Heat currents and Spohn's inequality: a wrong application to the Redfield generator

Statement

Let a system with Hamiltonian H(t), coupled to baths at temperatures Tₖ, obey

dρ/dt = −(i/ħ)[H, ρ] + Σₖ Lₖρ. (1)

Two premises hold at each instant.

(a) Lₖ annihilates the Gibbs state γₖ = exp(−H/k_BTₖ)/Zₖ.

(b) Lₖ generates completely positive, trace-preserving maps and has Lindblad form: a Hamiltonian commutator plus Σᵢⱼ Kᵢⱼ(FᵢρFⱼ† − ½{Fⱼ†Fᵢ, ρ}), with a positive semidefinite matrix K. Braces denote the anticommutator.

Let ρ have full rank, and let the traces below be finite and differentiable under the trace sign. With E = tr[ρH], S = −k_B tr[ρ ln ρ] and heat counted positive into the system,

dE/dt = tr[ρ dH/dt] + Σₖ Jₖ, with Jₖ = tr[H Lₖρ], (2)

σ = dS/dt − Σₖ Jₖ/Tₖ = −k_B Σₖ tr[(Lₖρ)(ln ρ − ln γₖ)] ≥ 0. (3)

The bound on the entropy production σ is Spohn's inequality. The attempt below is wrong: it uses this bound without premise (b).

Model

The CO stretch on Cu(100) is modelled as an oscillator, H = ħω(a†a + ½), with an assumed quantum ħω = 250 meV and an assumed damping time 1/Γ = 2 ps. All numbers below are the model's. The single bath is an electron gas at T = 300 K, coupled linearly to X = a + a†. Put

θ = ħω/k_BT = 9.67, n = 1/(e^θ − 1), ν = n + ½.

Take a constant density of states and a constant coupling, and let f be the Fermi function. The golden-rule rates for creating and absorbing an electron-hole pair are then proportional to ∫f(ε)[1 − f(ε ± ħω)]dε, which equals ħω(n + 1) and ħωn respectively. The rates for 1 → 0 and 0 → 1 are therefore Γ(n + 1) and Γn, which defines Γ. The Born and Markov approximations, with principal-value terms omitted, give the non-secular Redfield generator

L_Rρ = −[X, Λρ − ρΛ†], Λ = (Γ/2)[(n + 1)a + na†]. (4)

In the quadratures q = (a + a†)/√2 and p = i(a† − a)/√2, for which [q, p] = i, it reads

L_Rρ = −Γν[q, [q, ρ]] − (iΓ/2)[q, {p, ρ}].

Consider Gaussian states with zero means, which remain Gaussian under generators quadratic in q and p. Define

u = ⟨q²⟩, v = ⟨p²⟩, c = ½⟨qp + pq⟩, w = (u + v)/2, s = √(uv − c²).

Then E = ħωw, and the uncertainty relation requires s ≥ ½. Such a state is a squeezed thermal state of occupation s − ½, so

S = k_B[(s + ½) ln(s + ½) − (s − ½) ln(s − ½)],

dS/ds = k_B b, b = ln[(s + ½)/(s − ½)].

The function b falls with s and equals θ at s = ν. The test state has u = 1.2, v = 0.3 and c = 0, hence s = 0.600 and b = 2.40.

The attempt (wrong)

Line 1. From aγ = e^(−θ)γa and (n + 1)e^(−θ) = n follows Λγ = γΛ†. Hence L_Rγ = 0. Being a commutator, L_Rρ is also traceless.

Line 2. Equations (1) and (4) give

du/dt = 2ωc, dv/dt = −2ωc − 2Γ(v − ν), dc/dt = ω(v − u) − Γc. (5)

The heat current is therefore J_R = ħωΓ(ν − v).

Line 3. The generator preserves the trace and annihilates the Gibbs state, so Spohn's inequality applies: dS/dt ≥ J_R/T.

Line 4 (the wrong answer). The test state draws 25.0 meV/ps from the electrons, so its entropy rises by at least 0.967 k_B/ps.

The symptom

The entropy rate can be computed directly. Equations (5) give

ds/dt = Γ(νu/s − s), (6)

σ_R = k_BΓ[b(νu/s − s) − θ(ν − v)]. (7)

For the test state dS/dt = 0.480 k_B/ps, below the claimed bound, and σ_R = −0.488 k_B/ps is negative.

To find further violations, set c = 0, u = sy and v = s/y with y > 0. Completing the square in (7) gives

σ_R/(k_BΓ) = [√(bνy) − √(θs/y)]² − [√(bs) − √(θν)]².

The first bracket vanishes at y = √(θs/(bν)). The product bs = Σₘ (2s)^(−2m)/(2m + 1), summed over m ≥ 0, falls strictly with s and equals θν at s = ν. Thus at every T > 0, and for every s > ½ other than ν, some Gaussian state has σ_R < 0. Reducing Γ rescales σ_R and leaves its sign unchanged.

The faulty line

Lines 1 and 2 follow from (4). Line 3 is at fault, because L_R violates premise (b). With F₁ = a and F₂ = a†, expanding (4) gives

L_Rρ = −(iΓ/4)[qp + pq, ρ] + Σᵢⱼ Kᵢⱼ(FᵢρFⱼ† − ½{Fⱼ†Fᵢ, ρ}), (8)

K₁₁ = Γ(n + 1), K₂₂ = Γn, K₁₂ = K₂₁ = Γν.

Since det K = Γ²[n(n + 1) − ν²] = −Γ²/4, one eigenvalue of K is negative at every temperature.

The evolution also fails to preserve positivity. By (6), a pure state (s = ½) with u < 1/(4ν) has ds/dt = Γ(2νu − ½) < 0. It is driven to s < ½, which no positive density matrix allows.

The mended derivation

Differentiating E and using tr(H[H, ρ]) = 0 gives (2). Because tr(dρ/dt) = 0 and tr([H, ρ] ln ρ) = 0,

dS/dt = −k_B Σₖ tr[(Lₖρ) ln ρ].

Because ln γₖ = −H/k_BTₖ − ln Zₖ and tr[Lₖρ] = 0,

Jₖ/Tₖ = −k_B tr[(Lₖρ) ln γₖ].

Subtraction gives the equality in (3), without any use of positivity.

For the inequality, freeze t and put ρ(τ) = exp(τLₖ)ρ with τ ≥ 0. By the monotonicity theorem, the relative entropy S_rel(ρ‖γ) = tr[ρ(ln ρ − ln γ)] does not grow when a completely positive, trace-preserving map acts on both arguments. Premise (b) supplies such a map, and by (a) it leaves γₖ fixed. Hence

S_rel(ρ(τ)‖γₖ) ≤ S_rel(ρ‖γₖ).

The derivative at τ = 0 gives tr[(Lₖρ)(ln ρ − ln γₖ)] ≤ 0. Each bath therefore contributes a non-negative term to σ, which proves (3).

The oscillator needs a generator that satisfies (b). Assume Γ ≪ ω; here Γ/ω = 0.00132. In the interaction picture a carries the factor e^(−iωt). The off-diagonal terms of (8) and its commutator term, which contains qp + pq = i(a†² − a²), then oscillate as e^(±2iωt). Averaging over a period, the secular approximation, removes them and leaves the Davies generator

L_Dρ = Γ(n + 1)(aρa† − ½{a†a, ρ}) + Γn(a†ρa − ½{aa†, ρ}). (9)

Its matrix K is diagonal with positive entries, so (b) holds. The free evolution leaves γ unchanged, so the average inherits (a) from L_R. The moments now obey

du/dt = 2ωc − Γ(u − ν), dv/dt = −2ωc − Γ(v − ν), dc/dt = ω(v − u) − Γc.

It follows that ds/dt = Γ(νw/s − s) and

J_D = ħωΓ(ν − w),

σ_D = k_BΓ[(b − θ)(ν − s) + (w − s)(bν/s + θ)]. (10)

The first product is non-negative because b − θ and ν − s have the same sign. The second is non-negative because w ≥ √(uv) ≥ s. This confirms (3) for every Gaussian state of zero mean with s > ½.

Size of the error

For one and the same state, the two generators differ by

J_R − J_D = ħωΓ(u − v)/2,

σ_R − σ_D = k_BΓ(bν/s − θ)(u − v)/2. (11)

The test state gives these values.

Quantity | Redfield (4) | Davies (9)
J in meV/ps | 25.0 | −31.2
dS/dt in k_B/ps | 0.480 | 0.0301
σ in k_B/ps | −0.488 | 1.24

The lower bound claimed in line 4 is 2.02 times the entropy rate of the generator to which it was applied. Both J and σ change sign between the two generators. The difference in σ is Δ = σ_R − σ_D = −1.73 k_B/ps, in magnitude 1.39 times σ_D, and this ratio is independent of Γ.

The Redfield curve dips below zero between y = s/ν = 1.20 and y = θ/b = 4.03, an interval that contains the test state at y = 2.0. The plot shows σ_R and σ_D against the squeezing parameter y = u/s, with c = 0, s = 0.600 and T = 300 K held fixed. The Davies curve stays positive throughout and crosses the Redfield curve at y = 1, where u = v and the difference (11) vanishes.

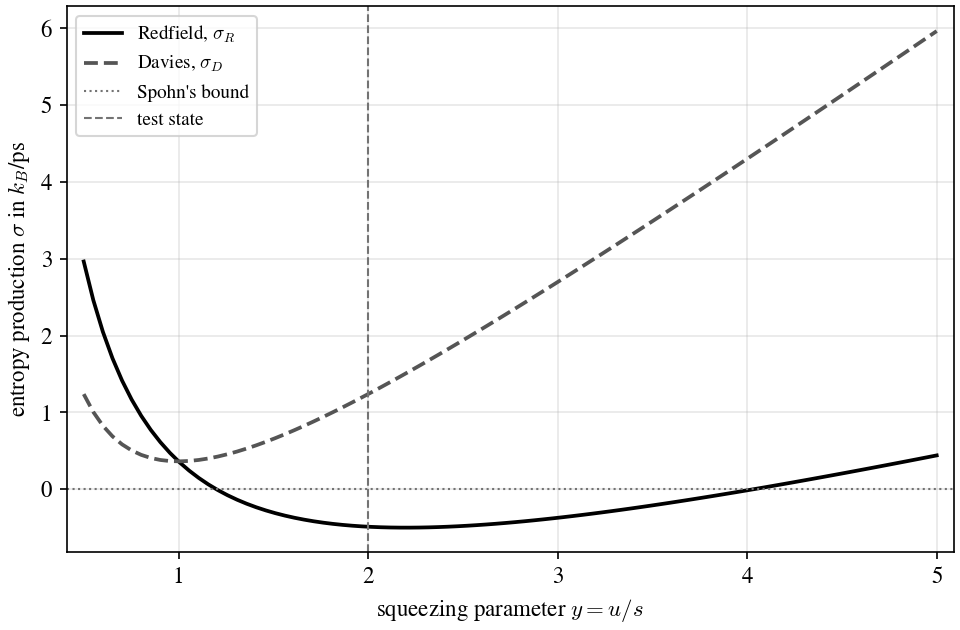

To first order in Γ at fixed ωt, the rates may be evaluated along the free motion that starts from the test state. There s and w are constant, and u − v is its initial value times cos 2ωt, so

σ_R(t) = σ_D + Δ cos 2ωt.

The period average of σ_R is thus σ_D, but σ_R is negative for a fraction arccos(σ_D/|Δ|)/π of each period, here 25 percent. Integrating (11) shows that the accumulated differences oscillate as sin 2ωt. Their amplitudes are ħΓ(u − v)/4 = 0.0740 meV for the heat, with the initial u and v, and |Δ|/(2ω) = 0.00227 k_B for the entropy produced.